\section*{Gordon's formula for off-diagonal dipole integrals}

\subsection*{Statement}

Let $n$, $n'$ and $l$ be integers with $l\ge 1$, $n\ge l+1$, $n'\ge l$ and $n\ne n'$. For one electron bound to a fixed point charge $Ze$, the radial dipole integral between the states $(n,l)$ and $(n',l-1)$ is, in units of the Bohr radius $a_0$,
\begin{equation}
\langle n',l-1|r|n,l\rangle=\frac{C}{Z}\,\frac{(4nn')^{l+1}(n-n')^{n+n'-2l-2}}{(n+n')^{n+n'}}\,B ,
\label{gordon}
\end{equation}
\begin{equation}
B=F(-a,-b;2l;x)-\left(\frac{n-n'}{n+n'}\right)^2F(-a-2,-b;2l;x),
\label{bracket}
\end{equation}
\begin{equation}
C=\frac{(-1)^{b}}{4(2l-1)!}\sqrt{\frac{(n+l)!\,(n'+l-1)!}{a!\,b!}} ,
\label{cc}
\end{equation}
with $a=n-l-1$, $b=n'-l$ and $x=-4nn'/(n-n')^2$. Here $F$ is the Gauss hypergeometric function, a terminating sum because $b$ is a non-negative integer. The sign of $C$ belongs to radial functions that are positive near the origin.

\subsection*{Premises and conventions}

The electron is non-relativistic, and lengths are in units of $a_0$. Put $\kappa=Z/n$ and $\kappa'=Z/n'$. The reduced radial functions $u_{nl}=rR_{nl}$ are the known normalised bound solutions of the Coulomb problem,
\begin{equation}
u_{nl}=N_{nl}\,r^{l+1}e^{-\kappa r}L_{n-l-1}^{(2l+1)}(2\kappa r),\qquad
N_{nl}=(2\kappa)^{l+1}\sqrt{\frac{Z\,(n-l-1)!}{n^2(n+l)!}} ,
\label{unl}
\end{equation}
and $\langle n',l-1|r|n,l\rangle=\int_0^\infty u_{n',l-1}\,r\,u_{nl}\,dr$. The Laguerre polynomials are defined by
\begin{equation}
g_\alpha(s)=\sum_{k\ge0}s^kL_k^{(\alpha)}(z)=(1-s)^{-\alpha-1}\exp\left(-\frac{zs}{1-s}\right).
\label{gen}
\end{equation}
Differentiating the closed form gives
\begin{equation}
\partial_sg_\alpha=(\alpha+1)g_{\alpha+1}-z\,g_{\alpha+2},\qquad
\partial_zg_\alpha=-s\,g_{\alpha+1},
\end{equation}
\begin{equation}
(1-s)^2\partial_sg_\alpha=[(\alpha+1)(1-s)-z]g_\alpha,\qquad
z\partial_zg_\alpha=(1-s)s\,\partial_sg_\alpha-(\alpha+1)s\,g_\alpha .
\end{equation}
Equal powers of $s$ then yield, in the same order,
\begin{equation}
kL_k^{(\alpha)}=(\alpha+1)L_{k-1}^{(\alpha+1)}-zL_{k-1}^{(\alpha+2)},\qquad
\frac{d}{dz}L_k^{(\alpha)}=-L_{k-1}^{(\alpha+1)},
\label{lag1}
\end{equation}
\begin{equation}
zL_k^{(\alpha)}=(2k+\alpha+1)L_k^{(\alpha)}-(k+1)L_{k+1}^{(\alpha)}-(k+\alpha)L_{k-1}^{(\alpha)},
\label{lag2}
\end{equation}
\begin{equation}
z\frac{d}{dz}L_k^{(\alpha)}=kL_k^{(\alpha)}-(k+\alpha)L_{k-1}^{(\alpha)} .
\label{lag3}
\end{equation}

\subsection*{Proof}

\paragraph{Step 1: lowering the problem to one angular momentum.}
Let $m=n-l=a+1$ and define the unnormalised functions
\begin{equation}
U=r^{l+1}e^{-\kappa r}L_a^{(2l+1)}(2\kappa r),\quad
f=r^{l}e^{-\kappa r}L_m^{(2l-1)}(2\kappa r),\quad
v=r^{l}e^{-\kappa' r}L_b^{(2l-1)}(2\kappa' r).
\end{equation}
They are proportional to $u_{nl}$, $u_{n,l-1}$ and $u_{n',l-1}$. Since $\kappa-Z/l=-\kappa m/l$, the second relation in (\ref{lag1}) gives
\begin{equation}
-f'+\frac{l}{r}f-\frac{Z}{l}f=\frac{\kappa}{l}\,r^le^{-\kappa r}\left[2l\,L_{m-1}^{(2l)}-mL_m^{(2l-1)}\right].
\end{equation}
By the first relation in (\ref{lag1}) with $\alpha=2l-1$, the bracket equals $2\kappa r\,L_{m-1}^{(2l+1)}$. Hence
\begin{equation}
\frac{2\kappa^2}{l}\,U=-f'+\frac{l}{r}f-\frac{Z}{l}f .
\label{ladder}
\end{equation}

\paragraph{Step 2: removing the factor $r$.}
The radial equations are $f''=qf$ and $v''=(q-\Delta)v$, with
\begin{equation}
q=\frac{l(l-1)}{r^2}-\frac{2Z}{r}+\kappa^2,\qquad
\Delta=\kappa^2-\kappa'^2=-\frac{Z^2(n+n')(n-n')}{n^2n'^2}.
\end{equation}
Near the origin $f$ and $v$ behave as $r^l$ with $l\ge1$, and both decay exponentially, so the boundary terms below vanish. All integrals run from 0 to $\infty$. First,
\begin{equation}
\Delta\int fv\,dr=\int(f''v-fv'')\,dr=0 ,
\label{orth}
\end{equation}
so $\int fv\,dr=0$. Next, integration by parts gives
\begin{equation}
\Delta\int rfv\,dr=\int r(f''v-fv'')\,dr=\int(fv'-f'v)\,dr=-2\int f'v\,dr ,
\label{q1}
\end{equation}
where the last step uses $\int(fv)'dr=0$. Finally, $h=rf'$ obeys $h''=qh+(rq'+2q)f$, and $rq'+2q=-2Z/r+2\kappa^2$. From $\int(h''v-hv'')\,dr=0$ and (\ref{orth}),
\begin{equation}
\Delta\int rf'v\,dr=2Z\int\frac{fv}{r}\,dr .
\label{q2}
\end{equation}
Multiply (\ref{ladder}) by $rv$, integrate, and insert (\ref{orth}), (\ref{q1}) and (\ref{q2}):
\begin{equation}
\frac{2\kappa^2}{l}\int rUv\,dr=-\frac{2Z}{l\Delta}\int v\left(\frac{l}{r}f-f'\right)dr .
\end{equation}
By (\ref{ladder}) and (\ref{orth}) the integral on the right is $(2\kappa^2/l)\int Uv\,dr$. With the value of $\Delta$,
\begin{equation}
\int rUv\,dr=\frac{2n^2n'^2}{lZ(n+n')(n-n')}\int Uv\,dr .
\label{a1a0}
\end{equation}

\paragraph{Step 3: reduction to two integrals.}
Keep $\kappa=Z/n$ fixed and define, for every integer $k\ge0$,
\begin{equation}
J_k=\int_0^\infty r^{2l-1}e^{-(\kappa+\kappa')r}L_k^{(2l-1)}(2\kappa r)L_b^{(2l-1)}(2\kappa'r)\,dr .
\end{equation}
Relations (\ref{lag2}) and (\ref{lag3}) with $\alpha=2l-1$ and $k=m$ give
\begin{equation}
f'=\frac12\,r^{l-1}e^{-\kappa r}\left[(m+1)L_{m+1}^{(2l-1)}-(n+l-1)L_{m-1}^{(2l-1)}\right],
\end{equation}
since the terms in $L_m^{(2l-1)}$ cancel. The same relation (\ref{lag2}) turns (\ref{orth}) into
\begin{equation}
2nJ_m=(m+1)J_{m+1}+(n+l-1)J_{m-1}.
\label{middle}
\end{equation}
Therefore
\begin{equation}
\int v\left(\frac{l}{r}f-f'\right)dr=lJ_m-\frac{m+1}{2}J_{m+1}+\frac{n+l-1}{2}J_{m-1},
\end{equation}
and elimination of $J_m$, followed by multiplication by $l/(2\kappa^2)$, yields
\begin{equation}
\int Uv\,dr=\frac{ln}{4Z^2}\left[(n+l)(n+l-1)J_a-(a+2)(a+1)J_{a+2}\right].
\label{a0}
\end{equation}

\paragraph{Step 4: evaluation of $J_k$.}
Multiply the integrals by $s^kt^b$ and sum over $k$ and $b$ with $\kappa$ and $\kappa'$ fixed. For small $|s|$ and $|t|$ the sums and the integral may be exchanged: the coefficients of $L_k^{(\alpha)}(z)$ alternate in sign, so $|L_k^{(\alpha)}(z)|\le L_k^{(\alpha)}(-z)$ for $z\ge0$, and (\ref{gen}) supplies an integrable bound. The remaining integral is a gamma function. With $\rho=(n-n')/(n+n')$ the sum is
\begin{equation}
(2l-1)!\left[\frac{nn'}{Z(n+n')}\right]^{2l}\left(1-\rho s+\rho t-st\right)^{-2l}.
\end{equation}
Use $1-\rho s+\rho t-st=(1-\rho s)(1+\rho t)-(1-\rho^2)st$ and the binomial series, with $(c)_j=c(c+1)\cdots(c+j-1)$:
\begin{equation}
(1-\rho s+\rho t-st)^{-2l}=\sum_{j\ge0}\frac{(2l)_j}{j!}\,\frac{(1-\rho^2)^j(st)^j}{[(1-\rho s)(1+\rho t)]^{2l+j}} .
\end{equation}
In the coefficient of $s^kt^b$, use $(2l)_j(2l+j)_{k-j}=(2l)_k$, its counterpart for $b$, and $k!/(k-j)!=(-1)^j(-k)_j$. The sum over $j$ becomes a hypergeometric sum with argument $-(1-\rho^2)/\rho^2=x$:
\begin{equation}
J_k=(-1)^b(2l-1)!\left[\frac{nn'}{Z(n+n')}\right]^{2l}\frac{(2l)_k(2l)_b}{k!\,b!}\,\rho^{k+b}F(-k,-b;2l;x).
\label{jk}
\end{equation}

\paragraph{Step 5: assembly.}
Because $2l+a=n+l-1$, both coefficients in (\ref{a0}) lead to the same factor,
\begin{equation}
(n+l)(n+l-1)\frac{(2l)_a}{a!}=(a+2)(a+1)\frac{(2l)_{a+2}}{(a+2)!}=\frac{(n+l)!}{(2l-1)!\,a!} .
\end{equation}
With $(2l)_b=(n'+l-1)!/(2l-1)!$ it follows that
\begin{equation}
\int Uv\,dr=\frac{(-1)^b\,ln}{4Z^2}\left[\frac{nn'}{Z(n+n')}\right]^{2l}\frac{(n+l)!\,(n'+l-1)!}{(2l-1)!\,a!\,b!}\,\rho^{a+b}B .
\end{equation}
Multiply by the factor in (\ref{a1a0}) and by the normalisation product
\begin{equation}
N_{nl}N_{n',l-1}=\frac{(2Z)^{2l+1}Z}{n^{l+2}\,n'^{\,l+1}}\sqrt{\frac{a!\,b!}{(n+l)!\,(n'+l-1)!}} .
\end{equation}
The powers of $Z$ combine to $1/Z$, and those of 2, $n$ and $n'$ to $4^l(nn')^{l+1}=(4nn')^{l+1}/4$. Since $a+b=n+n'-2l-1$, the remaining factor is
\begin{equation}
\frac{\rho^{a+b}}{(n-n')(n+n')^{2l+1}}=\frac{(n-n')^{n+n'-2l-2}}{(n+n')^{n+n'}} .
\end{equation}
This is (\ref{gordon}) with $C$ from (\ref{cc}), which completes the proof.

\subsection*{Illustration: a circular-state transition in Rb}

The outer electron of Rb is modelled as an electron in the field of a fixed point charge with assumed $Z=1$. The transition runs from the circular state $n=51$, $l=n-1$ to the circular state $n'=50$, $l'=n'-1$. Then $n'=l=n-1$, so $a=b=0$ and both hypergeometric functions equal 1. The bracket is $B=1-1/(2n-1)^2=4n(n-1)/(2n-1)^2$, and (\ref{gordon}) reduces to
\begin{equation}
\langle n-1,n-2|r|n,n-1\rangle=\frac{2n-1}{4Z}\sqrt{(2n-1)(2n-2)}\left[1-\frac{1}{(2n-1)^2}\right]^{n+1}.
\label{circ}
\end{equation}
For $n=51$ the radial dipole integral of the model is 2524.7 $a_0$, which is 133.6 nm.

The two circular states have single positive humps that overlap almost completely, and the dipole integral, marked as a length, lies between their maxima at 2500 $a_0$ and 2601 $a_0$. Plotted are the normalised reduced radial functions $u_{n,n-1}$ and $u_{n',n'-1}$ against $r$, for $n=51$, $n'=50$ and $Z=1$.

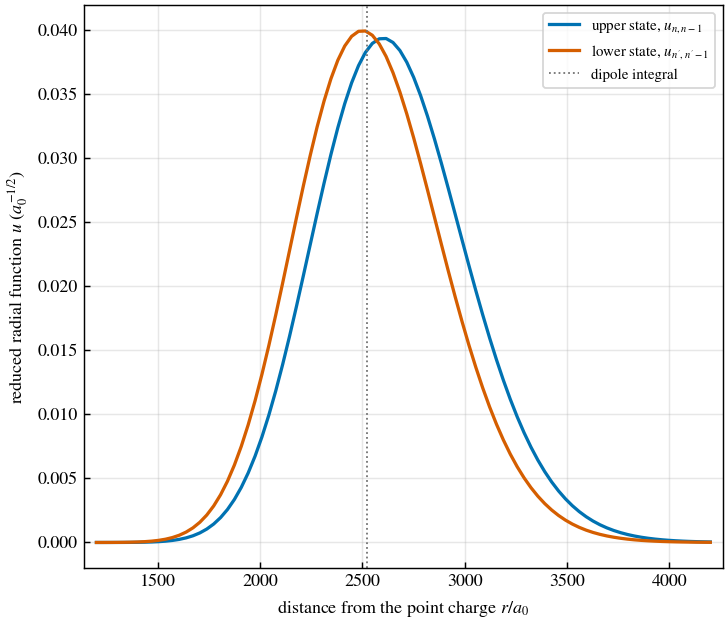

